# The low-density limit and the impact formula for line broadening

## Premises

**Student:** A single collision can turn the phase of a molecule by many radians, so I cannot expand in the interaction. How can there be a Markovian master equation without weak coupling?

**Lecturer:** We expand in the density, and keep each collision to all orders through its scattering matrix. We start from four premises.

1. The absorber has finitely many nondegenerate internal levels, $H|a\rangle=\varepsilon_a|a\rangle$, and a density matrix $\rho$. Its Bohr frequencies are the differences $(\varepsilon_{a'}-\varepsilon_a)/\hbar$, zero included.
2. The perturbers are structureless, independent particles of a Boltzmann gas with number density $n$ and temperature $T$. They meet the absorber one at a time, and each arrives unbound and uncorrelated with it. The interaction falls off faster than $r^{-3}$ with the separation $r$.
3. Before each collision the relative motion has the Maxwell distribution for the reduced mass $\mu$, whatever the internal state and the earlier collisions. The position of the absorber is not followed, so the line we compute has no Doppler part.
4. The time $\tau_R$ in which collisions change $\rho$ is long compared with the duration $\tau_c$ of a collision, with $\hbar/k_BT$, and with the inverse of every spacing between distinct Bohr frequencies.

**Student:** Premise 4 contains $\tau_R$, which is what we want to calculate. Isn't that circular?

**Lecturer:** It is a condition to check on the result. We shall find $1/\tau_R\propto n$, while the other times do not depend on $n$. Premise 4 is therefore met as $n\to0$ with the product of density and elapsed time held fixed. That is the low-density limit.

**Student:** And where is the recoil of the absorber?

**Lecturer:** In the reduced mass. For masses $m_1$ and $m_2$, the difference of two independent Maxwellian velocities is Gaussian, with variance $k_BT/m_1+k_BT/m_2=k_BT/\mu$ per component. Premise 3 adds that this relative velocity is drawn afresh for each collision.

## Counting the collisions

**Lecturer:** Label the free relative motion by its kinetic energy $E=\mu v^2/2=\hbar^2k^2/2\mu$ and its angular-momentum channel $\lambda=(l,m)$, with $\langle E,\lambda|E',\lambda'\rangle=\delta(E-E')\delta_{\lambda\lambda'}$. By premise 3, the mean occupation of a state of the relative motion is

$$f(E)=n\Lambda^3e^{-E/k_BT},\qquad \Lambda=\left(\frac{2\pi\hbar^2}{\mu k_BT}\right)^{1/2}.\tag{1}$$

The prefactor makes $\int f\,d^3k/(2\pi)^3=n$, and we assume $f\ll1$.

**Student:** Those states are stationary. Nothing arrives, so where does a collision rate come from?

**Lecturer:** From a change of basis. Cut the energy axis into bins of width $W$, with $\hbar/\tau_R\ll W\ll k_BT$ and with $W/\hbar$ below every spacing between distinct Bohr frequencies. Premise 4 allows this choice. In each bin and channel define the wave packets

$$\varphi_j(E)=W^{-1/2}e^{iEt_j/\hbar},\qquad t_j=\frac{2\pi\hbar j}{W},$$

with integer $j$ and with $\varphi_j=0$ outside the bin. By Fourier's theorem they form an orthonormal basis of the bin. Free evolution multiplies them by $e^{-iEt/\hbar}$, so packet $j$ is packet $0$ delayed by $t_j$.

Since $W\ll k_BT$, we take $f$ as constant across the bin. The gas is then an incoherent mixture of these packets, each occupied with probability $f$. One packet arrives in each time $2\pi\hbar/W$, so

$$\text{arrival rate per bin and channel}=\frac{f(E)\,W}{2\pi\hbar}.\tag{2}$$

## One collision

**Lecturer:** Work in the interaction picture, where a completed collision applies the unitary operator $S$. It conserves the total energy, so

$$S|a,E,\lambda\rangle=\sum_{a',\lambda'}S_{a'\lambda',a\lambda}(E)\,|a',E+\varepsilon_a-\varepsilon_{a'},\lambda'\rangle .$$

The argument $E$ is the incoming kinetic energy, and elements leading to a negative kinetic energy are zero. The on-shell T matrix, written $\mathcal T$, is defined by

$$S_{a'\lambda',a\lambda}=\delta_{a'a}\delta_{\lambda'\lambda}-2\pi i\,\mathcal T_{a'\lambda',a\lambda}.\tag{3}$$

Send in one packet $\varphi$ in channel $\lambda$ and trace over the outgoing relative motion. The operator $|a\rangle\langle c|$ becomes

$$\sum_{a',c',\lambda'}\int dE\,dE'\,\varphi(E)\varphi^*(E')\,S_{a'\lambda',a\lambda}(E)\,S^*_{c'\lambda',c\lambda}(E')\,\delta(E-\hbar\omega-E'+\hbar\omega')\,|a'\rangle\langle c'|,$$

where $\hbar\omega=\varepsilon_{a'}-\varepsilon_a$ and $\hbar\omega'=\varepsilon_{c'}-\varepsilon_c$. The delta function is the overlap of the two outgoing energy states.

**Student:** That couples different Bohr frequencies. Are you going to throw those terms away?

**Lecturer:** They vanish. Both $E$ and $E'$ lie in the bin, so $|E-E'|<W$. The delta function demands $E-E'=\hbar(\omega-\omega')$, which by our choice of $W$ forces $\omega=\omega'$. Then $E=E'$ and $|\varphi|^2=1/W$, and the collision acts as

$$\Phi(\rho)=\frac1W\int_{\rm bin}dE\sum_{\omega,\lambda'}K_{\omega\lambda'\lambda}\,\rho\,K_{\omega\lambda'\lambda}^\dagger,\tag{4}$$

$$K_{\omega\lambda'\lambda}(E)=\sum_{\varepsilon_{a'}-\varepsilon_a=\hbar\omega}S_{a'\lambda',a\lambda}(E)\,|a'\rangle\langle a|.$$

These operators obey

$$\sum_{\omega,\lambda'}K_{\omega\lambda'\lambda}^\dagger K_{\omega\lambda'\lambda}=1.\tag{5}$$

An off-diagonal element of this sum would need two different levels that reach the same final level with the same $\omega$, and premise 1 excludes that. A diagonal element is the total probability of all outcomes, which is one because $S$ is unitary.

## The generator

**Lecturer:** Take a time interval long compared with $\tau_c$ and $\hbar/W$, but short compared with $\tau_R$. Each packet arriving in it changes $\rho$ by $\Phi(\rho)-\rho$ with probability $f$. To first order in the interval divided by $\tau_R$, these changes add. Each acts on the current $\rho$, because the perturber arrives uncorrelated; this is the Markov property. Multiply by the rate (2) and sum over bins and channels:

$$\dot\rho=-\frac i\hbar[H,\rho]+\int_0^\infty\frac{f(E)\,dE}{2\pi\hbar}\sum_\lambda\Big(\sum_{\omega,\lambda'}K_{\omega\lambda'\lambda}\,\rho\,K_{\omega\lambda'\lambda}^\dagger-\rho\Big).\tag{6}$$

The bin width has cancelled. I have also returned to the Schrödinger picture, which adds the commutator. The collision term keeps its form, since free evolution multiplies each $K$ by a phase that cancels against that of $K^\dagger$.

**Student:** There are infinitely many channels, so your total arrival rate is infinite. And I don't yet see a Lindblad form.

**Lecturer:** A packet that misses has $S=1$, and its bracket in (6) is zero. To remove that part explicitly, use (3) to write

$$K_{\omega\lambda'\lambda}=\delta_{\omega0}\delta_{\lambda'\lambda}-2\pi i\,L_{\omega\lambda'\lambda},\qquad L_{\omega\lambda'\lambda}(E)=\sum_{\varepsilon_{a'}-\varepsilon_a=\hbar\omega}\mathcal T_{a'\lambda',a\lambda}(E)\,|a'\rangle\langle a|.$$

For fixed $E$ and $\lambda$, abbreviate $L_0=L_{0\lambda\lambda}$ and $Q=\sum_{\omega,\lambda'}L^\dagger L$. Equation (5) becomes $2\pi i(L_0^\dagger-L_0)+4\pi^2Q=0$, which is the optical theorem. It fixes the anti-Hermitian part of $L_0$:

$$L_0=B-i\pi Q,\qquad B=\tfrac12(L_0+L_0^\dagger).$$

The bracket in (6) is therefore

$$-2\pi i(L_0\rho-\rho L_0^\dagger)+4\pi^2\sum_{\omega,\lambda'}L\rho L^\dagger=-2\pi i[B,\rho]-2\pi^2\{Q,\rho\}+4\pi^2\sum_{\omega,\lambda'}L\rho L^\dagger,$$

where braces denote the anticommutator. Substitution gives

$$\dot\rho=-\frac i\hbar[H+H_1,\rho]+\frac{2\pi}{\hbar}\int_0^\infty dE\,f(E)\sum_{\omega,\lambda',\lambda}\Big(L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}\Big),\tag{7}$$

$$H_1=\int_0^\infty dE\,f(E)\sum_\lambda B .$$

This is a Lindblad generator: $H_1$ is Hermitian and the weights $f$ are positive. By Lindblad's theorem the evolution preserves the trace and is completely positive. The jump operators $L$ consist of on-shell T-matrix elements, which belong to the two-body problem and contain no density. The density enters through $f$, so every rate and the level shift $H_1$ are linear in $n$, as we required of $1/\tau_R$.

## One spectral line

**Student:** Equation (7) couples many elements of $\rho$. Why should a line have a single width?

**Lecturer:** That takes one more premise; a second simplifies the formula for the width.

5. The line joins an upper level $u$ to a lower level $g$, and no other pair of levels has its frequency $\omega_0=(\varepsilon_u-\varepsilon_g)/\hbar$.
6. The interaction does not depend on the direction of the perturber. Then $S$ is diagonal in $\lambda$ and independent of $m$, and I write its elastic elements as $S_{aa}^{\,l}(E)$.

Take the $ug$ element of (6). The term $K\rho K^\dagger$ feeds $\rho_{ac}$ into $\rho_{ug}$ when $\varepsilon_u-\varepsilon_a=\hbar\omega=\varepsilon_g-\varepsilon_c$. This implies $\varepsilon_a-\varepsilon_c=\hbar\omega_0$, so by premise 5 we have $a=u$, $c=g$ and $\omega=0$. The coherence obeys an equation of its own,

$$\dot\rho_{ug}=-(i\omega_0+\gamma+i\Delta)\rho_{ug},$$

where the real numbers $\gamma$ and $\Delta$ are given by

$$\gamma+i\Delta=\int_0^\infty\frac{f(E)\,dE}{2\pi\hbar}\sum_l(2l+1)\left[1-S_{uu}^{\,l}(E)\,S_{gg}^{\,l}(E)^*\right].\tag{8}$$

Both elements are taken at the same kinetic energy. In linear response to a weak field of angular frequency $\omega_L$, the resonant part of the absorption is proportional to the real part of the half-sided Fourier transform of this free decay. Normalised to unit area, it is

$$I(\omega_L)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i(\omega_L-\omega_0-\Delta)t-\gamma t}\,dt=\frac{\gamma/\pi}{(\omega_L-\omega_0-\Delta)^2+\gamma^2}.\tag{9}$$

We derived the decay for times long compared with the three short times of premise 4, so (9) describes the line core, where $|\omega_L-\omega_0|$ is small compared with $1/\tau_c$, with $k_BT/\hbar$ and with every spacing between distinct Bohr frequencies. Here $\gamma$ is the half width at half maximum and $\Delta$ is the shift, both in angular frequency. A negative $\Delta$ is a red shift.

**Student:** I expected density times speed times cross section. Equation (8) shows neither a speed nor an area.

**Lecturer:** Both are in the measure. The Maxwell speed distribution $P(v)$ satisfies $nP(v)\,dv=f\,4\pi k^2dk/(2\pi)^3$, and $dE=\hbar v\,dk$. Hence

$$nP(v)\,dv\;v\,\frac{\pi}{k^2}=\frac{f\,v\,dk}{2\pi}=\frac{f\,dE}{2\pi\hbar}.$$

With angle brackets for the average over $P(v)$, equation (8) reads

$$\gamma+i\Delta=n\langle v\,\sigma(v)\rangle,\qquad \sigma=\frac{\pi}{k^2}\sum_l(2l+1)\left(1-S_{uu}^{\,l}S_{gg}^{\,l\,*}\right).$$

Define the impact parameter $b=(l+\tfrac12)/k$. One step in $l$ is $db=1/k$, so the weight $\pi(2l+1)/k^2$ equals $2\pi b\,db$. Now add a premise.

7. Many partial waves contribute, and the summand changes little from one to the next.

The sum becomes an integral, and we have the **impact formula**

$$\gamma+i\Delta=n\left\langle v\int_0^\infty2\pi b\,db\,\left[1-S_{uu}(b,v)\,S_{gg}^*(b,v)\right]\right\rangle.\tag{10}$$

**Student:** Could its real part be negative? And how can a collision broaden the line if it leaves the absorber in the same level?

**Lecturer:** Expanding the squares verifies the identity

$$\mathrm{Re}\,(1-S_{uu}S_{gg}^*)=\tfrac12\left(1-|S_{uu}|^2\right)+\tfrac12\left(1-|S_{gg}|^2\right)+\tfrac12|S_{uu}-S_{gg}|^2 .$$

Unitarity gives $|S_{aa}|\le1$, so no term is negative and $\gamma\ge0$. The first two terms are half the probabilities of being knocked out of $u$ and out of $g$. The third is present even without transitions. It measures how much the outgoing wave of the perturber depends on the level, and tracing over that wave reduces the coherence. An elastic collision that gives both levels the same phase contributes neither width nor shift.

## The inverse sixth power

**Lecturer:** To evaluate (10) we specify the collision.

8. The interaction is diagonal in the internal levels, with $V_a(r)=-C_a/r^6$ outside a short-range core.
9. The phase of $S_{aa}$ is the WKB phase to first order in $V_a$, whose conditions are $kb\gg1$ and $|V_a(b)|\ll E$. The model uses this phase, with the $r^{-6}$ form, at all $b$ and $v$.

By premise 8 there are no transitions, so $S_{aa}=e^{i\theta_a}$, where $\theta_a$ is twice the phase shift. The WKB expression is

$$\theta_a=2\int dr\left[\sqrt{k^2-\frac{k^2b^2}{r^2}-\frac{2\mu V_a}{\hbar^2}}-\sqrt{k^2-\frac{k^2b^2}{r^2}}\right],$$

with each root integrated outward from its outer turning point. The displacement of that point contributes nothing at first order, because the root vanishes there. Expand in $V_a$, use $\hbar k=\mu v$, and substitute $z^2=r^2-b^2$:

$$\theta_a=-\frac{2}{\hbar v}\int_b^\infty\frac{V_a(r)\,r\,dr}{\sqrt{r^2-b^2}}=-\frac1{\hbar v}\int_{-\infty}^\infty V_a\!\left(\sqrt{b^2+z^2}\right)dz .$$

This is the phase accumulated along a straight path $z=vt$. The substitution $z=b\tan\chi$ gives

$$\int_{-\infty}^\infty\frac{dz}{(b^2+z^2)^3}=\frac1{b^5}\int_{-\pi/2}^{\pi/2}\cos^4\chi\,d\chi=\frac{3\pi}{8b^5}.$$

Write $C=C_u-C_g$, taken to be nonzero, and let $s=\pm1$ be its sign. Then

$$S_{uu}S_{gg}^*=\exp\left[is\left(\frac{b_W}{b}\right)^5\right],\qquad b_W(v)=\left(\frac{3\pi|C|}{8\hbar v}\right)^{1/5}.\tag{11}$$

The coefficient that broadens the line is thus the *difference* of the two $C_6$ coefficients. The Weisskopf radius $b_W$ is the impact parameter at which the phases differ by one radian.

**Student:** That phase diverges as $b\to0$. Does the integral exist?

**Lecturer:** At small $b$ the factor $1-S_{uu}S_{gg}^*$ is bounded by $2$, and at large $b$ it falls as $b^{-5}$, so the integral converges at both ends. Put $x=(b_W/b)^5$, so that $b^2=b_W^2x^{-2/5}$, and integrate by parts:

$$\frac{\sigma}{\pi b_W^2}=\frac25\int_0^\infty x^{-7/5}\left(1-e^{isx}\right)dx=-is\int_0^\infty x^{-2/5}e^{isx}\,dx .$$

The boundary term vanishes as $x^{3/5}$ at zero and as $x^{-2/5}$ at infinity. By Jordan's lemma we may turn the contour onto the ray $x=isy$ with $y>0$, where the exponential is $e^{-y}$. The last integral is then $e^{3\pi is/10}\,\Gamma(3/5)$, with $\Gamma$ the gamma function. Since $-is=e^{-i\pi s/2}$,

$$\sigma=\pi b_W^2\,\Gamma(3/5)\,e^{-is\pi/5}.\tag{12}$$

**Student:** But the closest collisions violate the conditions of premise 9, and you have integrated straight through them.

**Lecturer:** We can bound their weight. Replace $S_{uu}S_{gg}^*$ inside some radius $b_c$ by any function that unitarity allows. The old and new values both have modulus at most one, so they differ by at most $2$, over a disc of area $\pi b_c^2$. The resulting change $\delta\sigma$ obeys

$$\frac{|\delta\sigma|}{\mathrm{Re}\,\sigma}\le\frac{2}{\Gamma(3/5)\cos(\pi/5)}\left(\frac{b_c}{b_W}\right)^2.\tag{13}$$

Equation (12) therefore becomes independent of the close collisions as $b_c/b_W\to0$.

**Student:** The cross section still depends on the speed. Won't the thermal average spoil that simple phase?

**Lecturer:** The phase $e^{-is\pi/5}$ is the same at every speed, so it comes out of the average. What remains is $vb_W^2\propto v^{3/5}$. With $v_0=\sqrt{2k_BT/\mu}$ and $y=v/v_0$,

$$\langle v^{3/5}\rangle=v_0^{3/5}\,\frac4{\sqrt\pi}\int_0^\infty y^{13/5}e^{-y^2}dy=\frac2{\sqrt\pi}\,\Gamma(9/5)\,v_0^{3/5}.$$

Insert this and (12) into (10), write $b_0=b_W(v_0)$, and separate the real and imaginary parts:

$$\gamma=A\,n\,v_0b_0^2=A\,n\,v_0^{3/5}\left(\frac{3\pi|C|}{8\hbar}\right)^{2/5},\qquad \Delta=-s\,\gamma\tan\frac\pi5 .\tag{14}$$

Here $A=2\sqrt\pi\,\Gamma(3/5)\,\Gamma(9/5)\cos(\pi/5)$, which equals 3.98.

The ratio $|\Delta|/\gamma=\tan(\pi/5)$ is 0.727, whatever the density, temperature, mass and size of $C$. If the upper level is attracted more strongly, then $s=+1$ and the line moves to the red. At fixed pressure $p$ the ideal-gas law gives $n=p/k_BT$, and with $v_0^{3/5}\propto T^{3/10}$ we obtain $\gamma\propto p\,T^{-7/10}$.

## A model CO₂ line in N₂

**Student:** What does (14) give for a trace of CO₂ in a stream of N₂ process gas?

**Lecturer:** Take a temperature of 300 K, a pressure of 10000 Pa, and masses of 44 amu for CO₂ and 28 amu for N₂. We model the nitrogen as a structureless perturber, and the infrared line as two nondegenerate levels with an assumed transition wavenumber of 2300 cm⁻¹.

For the interaction we assume $C_g$ = 100 and $C_u$ = 120 in units of $E_ha_0^6$, where $E_h$ is the hartree and $a_0$ the Bohr radius. The results rest on these assumed parameters and belong to the model. Equations (11) and (14) give:

| Quantity | Value |
|---|---|
| Reduced mass $\mu$ | 17.1 amu |
| Density $n$ | 2.41 × 10²⁴ m⁻³ |
| Speed $v_0$ | 540 m/s |
| Weisskopf radius $b_0$ | 0.524 nm |
| Decay rate $\gamma$ | 1.43 × 10⁹ s⁻¹ |

**Student:** You still owe me the check of premise 4.

**Lecturer:** The populations do not change in this model, so take $\tau_R=1/\gamma$. The collision time $\tau_c=b_0/v_0$ is 0.971 ps. The Bohr frequencies are $0$ and $\pm\omega_0$, so their smallest spacing is $\omega_0$. The three ratios in premise 4 are $\gamma\tau_c$ = 0.0014, $\hbar\gamma/k_BT$ = 3.6 × 10⁻⁵ and $\gamma/\omega_0$ = 3.3 × 10⁻⁶. The largest occupation in (1) is $n\Lambda^3$ = 3.5 × 10⁻⁸. All four numbers are below one hundredth.

**Student:** And the straight paths?

**Lecturer:** At speed $v_0$ and impact parameter $b_0$, we have $kb_0$ = 76 and $|V_u(b_0)|/E$ = 0.13. At that speed $|V_u|$ reaches the kinetic energy at a separation of 0.375 nm. With this separation as $b_c$, the bound (13) is 0.85. It exceeds one half, so it does not make our numbers independent of the close collisions: they rest on the use of premise 9 at all $b$.

Putting the phase (11) into the impact formula (10) gives the integrand $2\pi b\,(1-S_{uu}S_{gg}^*)$, plotted here at the speed $v_0$ = 540 m/s, with the ever faster oscillations at smaller $b$ left out. Its real part, which gives the width, lies mostly inside $b_0$, while its imaginary part has a long negative tail outside $b_0$, which moves the line to the red. The radius $b_c$ lies just inside the last and largest peak of the real part, so an appreciable share of the width comes from collisions that violate the conditions of premise 9.

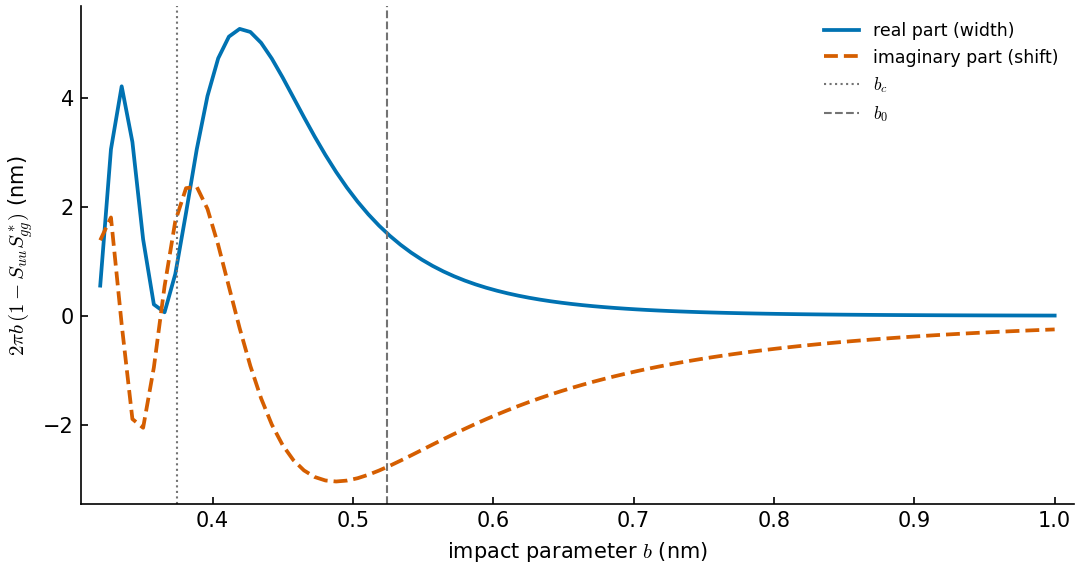

With that premise, the core of the model line is the Lorentzian (9). Its half width $\gamma/2\pi$ is 227 MHz, or 0.00757 cm⁻¹. Its shift $\Delta/2\pi$ is −165 MHz, or −0.00550 cm⁻¹, towards the red. At this temperature both are proportional to the N₂ pressure.